Wronskian and energy slope of the logarithmic derivative for a normalised partial wave

1. Premises and conventions

Rydberg units are used: ħ²/2m = 1, lengths in Bohr radii a₀, energies in Ry. A prime means ∂/∂r, and a dot means ∂/∂E at fixed r.

(P1) One non-relativistic electron moves in a sphere of fixed radius s. The potential v(r) is real, local, spherically symmetric and independent of E. It is piecewise continuous for 0 < r ≤ s, and r v(r) is analytic at r = 0.

(P2) The partial wave φ(E,r) of angular momentum l is the real solution, regular at the origin, of

  (H − E)φ = 0,  Hf = −(r²f′)′/r² + [v(r) + l(l+1)/r²] f,  (1)

with φ and φ′ continuous. No boundary condition is imposed at s, so E is a continuous real variable. The index l is dropped.

(P3) The wave is normalised in the sphere at every E:

  ⟨φ|φ⟩ = 1,  where ⟨f|g⟩ = ∫₀ˢ f g r² dr.  (2)

Let y be the regular solution with y/rˡ → 1 as r → 0. This starting condition does not contain E. By the theorem on the parameter dependence of linear differential equations, y and y′ are analytic in E, and derivatives in r and E commute. Since N(E) = ⟨y|y⟩ is positive, φ = y/√N is analytic for real E. The functions φ, φ̇, φ̈ and their radial slopes stay bounded as r → 0.

For a function with f(s) ≠ 0 the logarithmic derivative is

  D[f] = s f′(s)/f(s).

We write D(E) for D[φ]. The symbol D[φ̇] denotes the logarithmic derivative of the function φ̇, to be distinguished from dD/dE.

2. Energy derivatives of the norm

The limits of the integral in (2) do not depend on E. One differentiation gives 2⟨φ|φ̇⟩ = 0, so

  ⟨φ|φ̇⟩ = 0.  (3)

Differentiating (3) gives ⟨φ̇|φ̇⟩ + ⟨φ|φ̈⟩ = 0, so

  ⟨φ|φ̈⟩ = −p,  where p = ⟨φ̇|φ̇⟩.  (4)

3. Energy derivatives of the radial equation

By (P1), H does not contain E. Differentiating (1) once and then again gives

  (H − E)φ̇ = φ,  (5)
  (H − E)φ̈ = 2φ̇.  (6)

By (5), φ̇ cannot vanish identically. Hence p > 0.

4. The Wronskian

Take two of the functions φ, φ̇, φ̈ and call them f and g. In the combination f(H − E)g − g(H − E)f the potential, the centrifugal term and E cancel. The kinetic terms form a total derivative:

  r²[f(H − E)g − g(H − E)f] = −f(r²g′)′ + g(r²f′)′ = [r²(f′g − fg′)]′.

Integrate from 0 to s. The bracket on the right is continuous across steps of v. It vanishes at the origin, because f, g and their slopes are bounded there. What remains is Green's identity,

  ⟨f|(H − E)g⟩ − ⟨g|(H − E)f⟩ = W(f,g),  (7)

with the surface term W(f,g) = s²[f′(s)g(s) − f(s)g′(s)].

Put f = φ and g = φ̇. By (5) and (2) the first term on the left is 1. By (1) the second is 0. Therefore, at every real E,

  s²[φ′(s)φ̇(s) − φ(s)φ̇′(s)] = 1.  (8)

If φ(s) and φ̇(s) are both nonzero, factor out their product:

  s φ(s) φ̇(s) (D[φ] − D[φ̇]) = 1.  (9)

By (8) the boundary pairs (φ, φ′) and (φ̇, φ̇′) are linearly independent. Any prescribed value and slope at s can therefore be matched by a unique combination of φ and φ̇.

The same identity fixes p from boundary values. Using (3) to (6) in (7),

  W(φ,φ̈) = 2⟨φ|φ̇⟩ = 0,
  W(φ̇,φ̈) = 2⟨φ̇|φ̇⟩ − ⟨φ̈|φ⟩ = 3p.

Writing out the six terms shows that φ(s)W(φ̇,φ̈) − φ̇(s)W(φ,φ̈) + φ̈(s)W(φ,φ̇) = 0. The three Wronskians are 3p, 0 and 1, so

  φ̈(s) = −3p φ(s).  (10)

5. Slope of the logarithmic derivative

Let φ(s) ≠ 0. The quotient rule applied to D = sφ′(s)/φ(s) gives

  dD/dE = s[φ(s)φ̇′(s) − φ′(s)φ̇(s)]/φ(s)².

By (8) the bracket equals −1/s². Hence

  dD/dE = −1/[s φ(s)²] = −1/Γ < 0,  where Γ(E) = s φ(s)².  (11)

In Rydberg units Γ is an energy. It is the energy interval per unit decrease of D.

Now let φ(s) vanish at E = Eₙ. There (8) reduces to s²φ′(s)φ̇(s) = 1, so neither factor is zero and the zero in E is simple. To first order in E − Eₙ,

  φ(E,s) = φ̇(Eₙ,s)(E − Eₙ) = (E − Eₙ)/[s²φ′(Eₙ,s)].

The singular part of D is then

  s³φ′(Eₙ,s)²/(E − Eₙ).  (12)

The residue is positive: D → −∞ just below Eₙ and D → +∞ just above it. The poles cut the energy axis into intervals, called branches. By (11), D decreases strictly on every branch. Between two consecutive poles it runs from +∞ to −∞ and takes each real value once.

6. Band width and the two-term wave

Take a branch on which D passes through zero. Define the band bottom E_B by D = 0, the centre E_C by D = −l − 1, and the top E_A by the pole at the upper end (Wigner–Seitz convention). Since D decreases, E_B < E_C < E_A. Inverting (11) gives dE/dD = −Γ, so the width is

  Δ = E_A − E_B = ∫ Γ dD, taken from D = −∞ to D = 0.  (13)

To estimate the edges from data at one energy, evaluate φ, φ̇, Γ and β = φ̇(s)/φ(s) at E_C. Suppose that β < 0 and 1 + (l + 1)βΓ > 0, which by (9) is equivalent to D[φ̇] > 0. Form the two-term wave φ + ωφ̇, where ω is an energy offset. Putting the two logarithmic derivatives over a common denominator and using (8),

  δ = D[φ + ωφ̇] − D[φ] = −ω/[Γ(1 + βω)].  (14)

Its expansion is −ω/Γ + βω²/Γ + O(ω³). Differentiating (11) gives d²D/dE² = 2β/Γ. So (14) agrees with D(E_C + ω) − D(E_C) through second order in ω.

Solving (14) for ω gives ω = −Γδ/(1 + βΓδ). The bottom has δ = l + 1 and the top has δ → −∞. The estimated offsets from E_C are

  ω_B = −(l + 1)Γ/[1 + (l + 1)βΓ],
  ω_A = −1/β = Γ(D[φ̇] − D[φ]),  (15)

where the last equality is (9).

7. Numerical illustration: a model Gd 4f wave

Model the Gd 4f wave by the nodeless l = 3 solution in a spherical well, with v = −V₀ for r < a and v = 0 for a < r ≤ s. Assume a = 1.5 a₀ and s = 3.75 a₀, and choose the depth so that E_C = 0. All numbers below belong to this model.

Inside the well φ ∝ j₃(qr), where q = √(V₀ + E) and jₗ is the spherical Bessel function. The relation j₃′(z) = j₂(z) − 4j₃(z)/z, with the prime here meaning d/dz, gives

  aφ′(a)/φ(a) = qa j₂(qa)/j₃(qa) − 4.  (16)

At E = 0 the outer solutions are r³ and r⁻⁴. The condition D = −4 selects r⁻⁴, and (16) then requires j₂(qa) = 0. The first zero is x = 5.7635, so V₀ = (x/a)² = 14.76 Ry. The zeros of j₂ and j₃ interlace, so j₃ is positive up to x and the wave has no node.

Put t = a/s. The Bessel integral

  ∫₀ᵃ j₃(qr)² r² dr = (a³/2)[j₃(qa)² − j₂(qa)j₄(qa)]

shows that the well contributes φ(a)²a³/2 to the norm. The tail φ(a)(a/r)⁴ contributes φ(a)²a³(1 − t⁵)/5. Setting the sum to 1 gives φ(a)²a³ = 10/(7 − 2t⁵). With φ(s) = φ(a)t⁴,

  Γ = 10t⁵/[s²(7 − 2t⁵)].  (17)

The values are φ(s) = 0.0167 a₀^(−3/2) and Γ = 0.001043 Ry. Equation (11) predicts dD/dE = −958.5 Ry⁻¹. A well filling the sphere (t = 1), at the same D = −4, has Γ = 2/s². Confinement thus steepens D(E) by a factor of 136.

For a direct check, solve (1) at general E. Outside the well, substitution shows that the solutions are the series

  Σₙ cₙ Eⁿ r^(k+2n),  k = 3 or −4,
  c₀ = 1,  cₙ = −cₙ₋₁/[2n(2n + 2k + 1)].

Sum them through n = 5, match their combination to the inner wave with (16), normalise by (2), and differentiate with respect to E. At E = 0 this gives:

  dD/dE = −958.5 Ry⁻¹
  φ̇(s) = −2.256 a₀^(−3/2) Ry⁻¹
  D[φ̇] = 3.086
  s φ(s) φ̇(s) (D[φ] − D[φ̇]) = 1.00000
  p = 28.97 Ry⁻²
  ⟨φ|φ̈⟩ = −28.97 Ry⁻²
  −φ̈(s)/[3φ(s)] = 28.97 Ry⁻²

These values reproduce (11), (9), (4) and (10).

The band edges follow from the roots of φ′(E,s) = 0 and φ(E,s) = 0, or approximately from (15):

  Bottom: root -130.0 meV, two-term estimate -130.4 meV
  Top: root 100.4 meV, two-term estimate 100.6 meV

The model 4f band has the width Δ = 230.5 meV. The boundary values of φ and φ̇ at the single energy E_C give 231.0 meV, within 1 percent of it.

The logarithmic derivative falls steadily through D = 0 at E_B and D = −4 at E_C, then plunges towards the pole at E_A = 100.4 meV, just beyond the plotted range. For this well, with a = 1.5 a₀ and s = 3.75 a₀, the two-term result (14) is almost indistinguishable from the full D(E). The tangent at E_C, with the slope −1/Γ of (11), holds only near the centre and would put the band bottom at -56.8 meV instead of -130.0 meV.

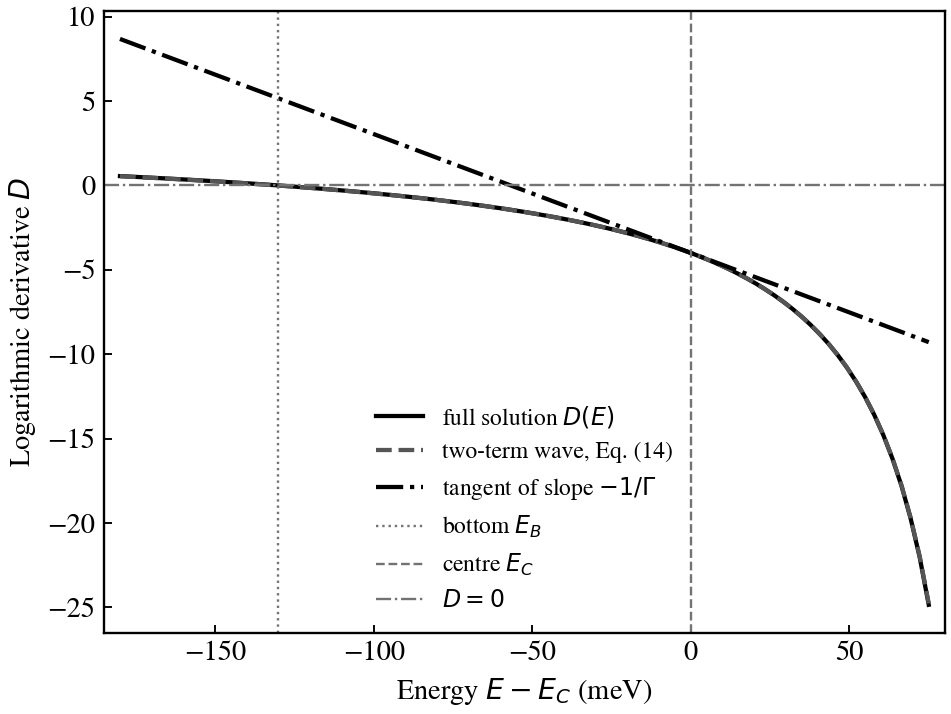

